\section{Harmonic oscillator under a tanh frequency ramp}

\subsection{Premises}

A particle of mass $m$ moves in one dimension and evolves unitarily under the Hamiltonian
\begin{equation}
H(t)=\frac{p^2}{2m}+\frac{1}{2}m\omega^2(t)\,x^2,\qquad [x,p]=i\hbar ,
\label{eq:H}
\end{equation}
with the angular frequency given for $-\infty<t<\infty$ by
\begin{equation}
\omega^2(t)=\frac{\omega_2^2+\omega_1^2}{2}+\frac{\omega_2^2-\omega_1^2}{2}\tanh\frac{t}{\tau}.
\label{eq:ramp}
\end{equation}
The constants $\omega_1$, $\omega_2$ and $\tau$ are positive, with $\omega_1\neq\omega_2$, and are otherwise arbitrary. The state is prepared at $t\to-\infty$, where the frequency is $\omega_1$, and is analysed at $t\to+\infty$, where it is $\omega_2$. The progress of the ramp is measured by
\begin{equation}
s(t)=\frac{1}{2}\left(1+\tanh\frac{t}{\tau}\right)=\frac{1}{1+e^{-2t/\tau}},
\label{eq:s}
\end{equation}
which rises from $1/10$ to $9/10$ in a time $\tau\ln 9$. In this variable $\omega^2=\omega_1^2(1-s)+\omega_2^2\,s$, so that $\omega^2$ is positive throughout.

\subsection{Reduction to a classical equation}

In the Heisenberg picture $\dot x=p/m$ and $\dot p=-m\omega^2x$. The operator $x(t)$ therefore obeys the linear equation
\begin{equation}
\ddot u+\omega^2(t)\,u=0 .
\label{eq:mode}
\end{equation}
Since $\omega^2(t)$ approaches its limits exponentially, Eq.~\eqref{eq:mode} has solutions $u_1$ and $u_2$ fixed by
\begin{equation}
u_1\simeq\frac{e^{-i\omega_1t}}{\sqrt{2\omega_1}}\quad(t\to-\infty),\qquad
u_2\simeq\frac{e^{-i\omega_2t}}{\sqrt{2\omega_2}}\quad(t\to+\infty).
\label{eq:asym}
\end{equation}
Because $\omega^2$ is real, the complex conjugate $u^*$ of a solution is a solution, and the Wronskian $i(u^*\dot u-u\dot u^*)$ is constant. By Eq.~\eqref{eq:asym} it equals $1$ for both $u_1$ and $u_2$. Each pair $u_j,u_j^*$ is thus a basis of solutions, and for $j=1$ or $2$ we may write
\begin{equation}
x(t)=\sqrt{\frac{\hbar}{m}}\left(a_ju_j+a_j^\dagger u_j^*\right),\qquad
a_j=\frac{i}{\sqrt{\hbar m}}\left(u_j^*\,p-m\dot u_j^*\,x\right),
\label{eq:x}
\end{equation}
with time-independent operators $a_j$. The canonical commutator and the unit Wronskian give $[a_j,a_j^\dagger]=1$. Inserting Eqs.~\eqref{eq:asym} and \eqref{eq:x} into Eq.~\eqref{eq:H} shows that $H$ tends to $\hbar\omega_1(a_1^\dagger a_1+\frac12)$ in the past and to $\hbar\omega_2(a_2^\dagger a_2+\frac12)$ in the future. Hence $a_1^\dagger a_1$ counts the quanta before the ramp and $a_2^\dagger a_2$ those after it.

The expansion of $u_1$ in the second basis defines two constants $\alpha$ and $\beta$:
\begin{equation}
u_1=\alpha u_2+\beta u_2^*,\qquad |\alpha|^2-|\beta|^2=1 .
\label{eq:ab}
\end{equation}
The second relation follows by taking the Wronskian of the first. Substituting Eq.~\eqref{eq:ab} into Eq.~\eqref{eq:x} and comparing the coefficients of $u_2$ gives the Bogoliubov transformation and, with Eq.~\eqref{eq:ab}, its inverse:
\begin{equation}
a_2=\alpha a_1+\beta^*a_1^\dagger,\qquad a_1=\alpha^*a_2-\beta^*a_2^\dagger .
\label{eq:bog}
\end{equation}
We define the reflection coefficient $R$ as the squared ratio of the two amplitudes in Eq.~\eqref{eq:ab}, so that $0\le R<1$ and
\begin{equation}
R=\left|\frac{\beta}{\alpha}\right|^2,\qquad |\alpha|^2=\frac{1}{1-R},\qquad |\beta|^2=\frac{R}{1-R}.
\label{eq:Rdef}
\end{equation}

\subsection{Solution of the mode equation}

Introduce the dimensionless parameters
\begin{equation}
\nu_j=\frac{\omega_j\tau}{2},\qquad \delta=\nu_2-\nu_1,\qquad \sigma=\nu_2+\nu_1 .
\end{equation}
Equation~\eqref{eq:s} gives $\dot s=2s(1-s)/\tau$, so that $d/dt=(2/\tau)D$ with $D=s(1-s)\,d/ds$. Equation~\eqref{eq:mode} becomes
\begin{equation}
D^2u+\left[\nu_1^2(1-s)+\nu_2^2\,s\right]u=0 .
\label{eq:D}
\end{equation}
In the past $s\simeq e^{2t/\tau}$, whence $s^{-i\nu_1}\simeq e^{-i\omega_1t}$. In the future $1-s\simeq e^{-2t/\tau}$, whence $(1-s)^{\pm i\nu_2}\simeq e^{\mp i\omega_2t}$. We separate these oscillations by setting
\begin{equation}
u=g(s)f(s),\qquad g=s^{-i\nu_1}(1-s)^{i\nu_2},
\end{equation}
where the powers are defined with real logarithms on $0<s<1$. Differentiation gives $Dg=-iqg$ with $q=\nu_1+\delta s$, and $Dq=\delta\,s(1-s)$. Consequently
\begin{equation}
D^2u=g\left[D^2f-2iq\,Df-\left(q^2+i\delta\,s(1-s)\right)f\right].
\end{equation}
The terms without derivatives in Eq.~\eqref{eq:D} combine through the identity
\begin{equation}
\nu_1^2(1-s)+\nu_2^2\,s-q^2=\delta^2s(1-s).
\end{equation}
With primes denoting $d/ds$, we also have $D^2f=s(1-s)[s(1-s)f''+(1-2s)f']$. Dividing Eq.~\eqref{eq:D} by $g\,s(1-s)$ then leaves
\begin{equation}
s(1-s)f''+\left[1-2i\nu_1-(2+2i\delta)s\right]f'-i\delta(1+i\delta)f=0 .
\end{equation}
This is the hypergeometric equation $s(1-s)f''+[C-(A+B+1)s]f'-ABf=0$ with
\begin{equation}
A=i\delta,\qquad B=1+i\delta,\qquad C=1-2i\nu_1 .
\end{equation}
Its solution regular at $s=0$ is the Gauss function $F(A,B;C;s)$, which equals $1$ there. The solution of Eq.~\eqref{eq:mode} with the past behaviour required by Eq.~\eqref{eq:asym} is therefore
\begin{equation}
u_1=\frac{s^{-i\nu_1}(1-s)^{i\nu_2}}{\sqrt{2\omega_1}}\,F(i\delta,1+i\delta;1-2i\nu_1;s).
\label{eq:u1}
\end{equation}

\subsection{The reflection coefficient}

The number $C-A-B=-2i\nu_2$ is not an integer, so the connection formula between $s=0$ and $s=1$ applies in the form
\begin{equation}
\begin{split}
F(A,B;C;s)={}&\frac{\Gamma(C)\Gamma(C-A-B)}{\Gamma(C-A)\Gamma(C-B)}\,F(A,B;A+B-C+1;1-s)\\
&+(1-s)^{C-A-B}\,\frac{\Gamma(C)\Gamma(A+B-C)}{\Gamma(A)\Gamma(B)}\\
&\quad\times F(C-A,C-B;C-A-B+1;1-s).
\end{split}
\end{equation}
As $s\to1$, both Gauss functions on the right tend to $1$, as does $s^{-i\nu_1}$. In Eq.~\eqref{eq:u1} the first term then carries the factor $(1-s)^{i\nu_2}\simeq e^{-i\omega_2t}$, and the second the factor $(1-s)^{-i\nu_2}\simeq e^{i\omega_2t}$. Comparison with Eqs.~\eqref{eq:asym} and \eqref{eq:ab}, using $C-A=1-i\sigma$ and $C-B=-i\sigma$, yields
\begin{equation}
\begin{aligned}
\alpha&=\sqrt{\frac{\omega_2}{\omega_1}}\;\frac{\Gamma(1-2i\nu_1)\,\Gamma(-2i\nu_2)}{\Gamma(1-i\sigma)\,\Gamma(-i\sigma)},\\
\beta&=\sqrt{\frac{\omega_2}{\omega_1}}\;\frac{\Gamma(1-2i\nu_1)\,\Gamma(2i\nu_2)}{\Gamma(1+i\delta)\,\Gamma(i\delta)}.
\end{aligned}
\label{eq:gam}
\end{equation}
For real $\xi\neq0$, Euler's reflection formula and the recurrence $\Gamma(1+i\xi)=i\xi\,\Gamma(i\xi)$ give
\begin{equation}
|\Gamma(i\xi)|^2=\frac{\pi}{\xi\sinh\pi\xi},\qquad
|\Gamma(1+i\xi)|^2=\frac{\pi\xi}{\sinh\pi\xi}.
\end{equation}
The squared moduli of the denominators in Eq.~\eqref{eq:gam} are thus $\pi^2/\sinh^2\pi\sigma$ and $\pi^2/\sinh^2\pi\delta$. The two numerators, including the square root, have the same squared modulus,
\begin{equation}
\frac{\nu_2}{\nu_1}\,\frac{2\pi\nu_1}{\sinh2\pi\nu_1}\,\frac{\pi}{2\nu_2\sinh2\pi\nu_2}
=\frac{\pi^2}{\sinh2\pi\nu_1\,\sinh2\pi\nu_2}.
\end{equation}
It follows that
\begin{equation}
|\alpha|^2=\frac{\sinh^2\pi\sigma}{\sinh2\pi\nu_1\,\sinh2\pi\nu_2},\qquad
|\beta|^2=\frac{\sinh^2\pi\delta}{\sinh2\pi\nu_1\,\sinh2\pi\nu_2}.
\end{equation}
These values satisfy Eq.~\eqref{eq:ab}, since $\sinh^2\pi\sigma-\sinh^2\pi\delta=\sinh\pi(\sigma-\delta)\,\sinh\pi(\sigma+\delta)$. Their ratio is the closed result
\begin{equation}
R=\frac{\sinh^2\left[\pi\tau(\omega_2-\omega_1)/2\right]}{\sinh^2\left[\pi\tau(\omega_2+\omega_1)/2\right]}.
\label{eq:R}
\end{equation}
It is symmetric under $\omega_1\leftrightarrow\omega_2$, so a compression and the reverse expansion have the same $R$.

\subsection{Sudden and slow limits}

For $\tau(\omega_1+\omega_2)\to0$ both arguments in Eq.~\eqref{eq:R} tend to zero, and $\sinh\xi/\xi\to1$ gives
\begin{equation}
R\to R_{\mathrm s}=\left(\frac{\omega_2-\omega_1}{\omega_2+\omega_1}\right)^2 .
\label{eq:sudden}
\end{equation}
For a frequency step at $t=0$, continuity of $u_1$ and $\dot u_1$ requires $\alpha+\beta=\sqrt{\omega_2/\omega_1}$ and $\alpha-\beta=\sqrt{\omega_1/\omega_2}$, which reproduces Eq.~\eqref{eq:sudden}.

At finite $\tau$, logarithmic differentiation of Eq.~\eqref{eq:R} gives
\begin{equation}
\frac{d\ln R}{d\ln\tau}=2\left(\pi|\delta|\coth\pi|\delta|-\pi\sigma\coth\pi\sigma\right).
\end{equation}
The function $\xi\coth\xi$ has the derivative $(\sinh2\xi-2\xi)/(2\sinh^2\xi)$, which is positive for $\xi>0$. Since $|\delta|<\sigma$, the coefficient $R$ decreases strictly with $\tau$, and $R<R_{\mathrm s}$.

To obtain the slow limit, write $\sinh\xi=\frac12e^{\xi}(1-e^{-2\xi})$ and use $\omega_1+\omega_2-|\omega_2-\omega_1|=2\omega_{\min}$, where $\omega_{\min}$ is the smaller of the two frequencies. Equation~\eqref{eq:R} becomes
\begin{equation}
R=e^{-2\pi\tau\omega_{\min}}\left[\frac{1-e^{-\pi\tau|\omega_2-\omega_1|}}{1-e^{-\pi\tau(\omega_2+\omega_1)}}\right]^2 .
\end{equation}
The bracket lies between $1-e^{-\pi\tau|\omega_2-\omega_1|}$ and $1$. The exponential prefactor is therefore an upper bound on $R$ for every $\tau$, and it is the asymptotic form of $R$ for slow ramps:
\begin{equation}
R\simeq e^{-2\pi\tau\omega_{\min}},\qquad \pi\tau|\omega_2-\omega_1|\gg1 .
\label{eq:slow}
\end{equation}

\subsection{Transition probabilities}

Let the particle start in the ground state, the vector annihilated by $a_1$. Expand this vector as $\sum_nc_n|n\rangle$ in the eigenstates of $a_2^\dagger a_2$. By Eq.~\eqref{eq:bog} the coefficients obey
\begin{equation}
\alpha^*\sqrt{n+1}\,c_{n+1}=\beta^*\sqrt{n}\,c_{n-1}.
\end{equation}
The case $n=0$ gives $c_1=0$, so all odd coefficients vanish. The final populations $P_n=|c_n|^2$ of the even levels satisfy $P_{2k+2}=R\,P_{2k}(2k+1)/(2k+2)$, whence $P_{2k}=P_0\binom{2k}{k}(R/4)^k$. The binomial series $\sum_k\binom{2k}{k}(R/4)^k=(1-R)^{-1/2}$ fixes the normalisation:
\begin{equation}
P_0=\sqrt{1-R},\qquad P_{2k}=\sqrt{1-R}\,\binom{2k}{k}\left(\frac R4\right)^k .
\label{eq:P}
\end{equation}

For any initial density operator diagonal in $a_1^\dagger a_1$, with finite mean occupation $\bar n_1$, the expectation values of $a_1^2$ and $a_1^{\dagger2}$ vanish. Equation~\eqref{eq:bog} then gives the final mean occupation $\bar n_2=|\alpha|^2\bar n_1+|\beta|^2(\bar n_1+1)$, or, with Eq.~\eqref{eq:Rdef},
\begin{equation}
\bar n_2+\frac12=\frac{1+R}{1-R}\left(\bar n_1+\frac12\right).
\label{eq:n}
\end{equation}
The ramp thus multiplies the ratio of mean energy to frequency by $(1+R)/(1-R)$, a factor that tends to $1$ as $\tau\to\infty$. For the ground state Eq.~\eqref{eq:n} reduces to $\bar n_2=R/(1-R)$.

\subsection{A potassium atom in a compressed tweezer}

A K atom of mass 38.96~amu is modelled as a point particle in the potential of a focused Gaussian beam,
\begin{equation}
V=-\frac{U(t)}{1+z^2/z_R^2}\exp\left[-\frac{2\rho^2}{w_0^2(1+z^2/z_R^2)}\right],\qquad z_R=\frac{\pi w_0^2}{\lambda}.
\end{equation}
Here $U$ is the trap depth, $\rho$ the distance from the beam axis, $z$ the distance from the focal plane, $w_0$ the waist and $\lambda$ the wavelength. As a premise of the model, $V$ is replaced by its expansion to second order about the focus, $-U+2U\rho^2/w_0^2+Uz^2/z_R^2$. The first term contributes a phase common to all states. The remaining terms describe two radial oscillators and one axial oscillator, mutually independent, with
\begin{equation}
\omega_\rho^2=\frac{4U}{mw_0^2},\qquad \omega_z^2=\frac{2U}{mz_R^2}.
\end{equation}
Both squared frequencies are linear in $U$. The ramp $U(t)=U_1+(U_2-U_1)s(t)$ at fixed waist therefore realises Eq.~\eqref{eq:ramp} in each direction.

We assume a waist of 1~$\mu$m and a wavelength of 850~nm, which give $z_R=3.70~\mu$m. We also assume the depths $U_1/k_B=0.1$~mK and $U_2/k_B=0.9$~mK, where $k_B$ is Boltzmann's constant. Every frequency then triples, so that $\omega_{\min}=\omega_1$ and $R_{\mathrm s}=1/4$, and Eq.~\eqref{eq:R} simplifies to
\begin{equation}
R=\frac{1}{4\cosh^2(\pi\omega_1\tau)}.
\label{eq:three}
\end{equation}
For an atom starting in the three-dimensional ground state and $\tau=3~\mu$s, the model gives the following values for each oscillator.

\begin{center}
\begin{tabular}{lcc}
\hline
 & radial & axial\\
\hline
$\omega_1/2\pi$ (kHz) & 46.5 & 8.90\\
$\omega_2/2\pi$ (kHz) & 140 & 26.7\\
$\omega_1\tau$ & 0.877 & 0.168\\
$R$, Eq.~\eqref{eq:R} & 0.00402 & 0.192\\
slow form, Eq.~\eqref{eq:slow} & 0.00406 & 0.349\\
$\bar n_2$, Eq.~\eqref{eq:n} & 0.00404 & 0.237\\
$P_0$, Eq.~\eqref{eq:P} & 0.998 & 0.899\\
\hline
\end{tabular}
\end{center}

The radial coefficient $R_\rho$ agrees with the slow form to within one percent, whereas the axial coefficient $R_z$ lies closer to the sudden value than to the slow form. Since the three oscillators are independent, the probability of ending in the three-dimensional ground state is the product
\begin{equation}
P_{\mathrm g}=(1-R_\rho)\sqrt{1-R_z}.
\label{eq:Pg}
\end{equation}
It equals 0.895 for this ramp, compared with 0.650 for a sudden compression. Both coefficients decrease strictly to zero with $\tau$, so each value of $P_{\mathrm g}$ between the sudden value and $1$ is reached at a single ramp time. Solving Eqs.~\eqref{eq:three} and \eqref{eq:Pg} for $P_{\mathrm g}=0.99$ gives $\tau=11.0~\mu$s, for which the depth passes from one tenth to nine tenths of its total change in 24.2~$\mu$s.

The exact coefficient, Eq.~\eqref{eq:three}, is compared with the slow form, Eq.~\eqref{eq:slow}, in the figure, which shows both against $\tau$ for the radial and axial oscillators at the fixed depths $U_1/k_B=0.1$~mK and $U_2/k_B=0.9$~mK. Each exact curve starts at the sudden value $R_{\mathrm s}=1/4$ and approaches its slow form from below, the axial one at ramp times longer by the factor $\omega_\rho/\omega_z=5.23$. The ramp with $\tau=3~\mu$s, marked by the vertical line, is therefore already slow for the radial motion but still nearly sudden for the axial motion.

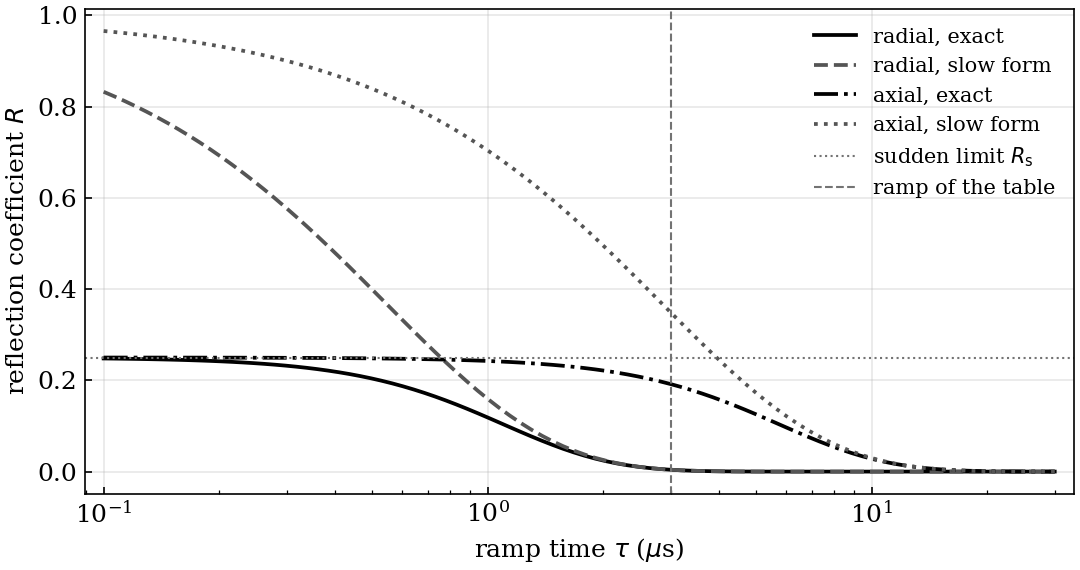

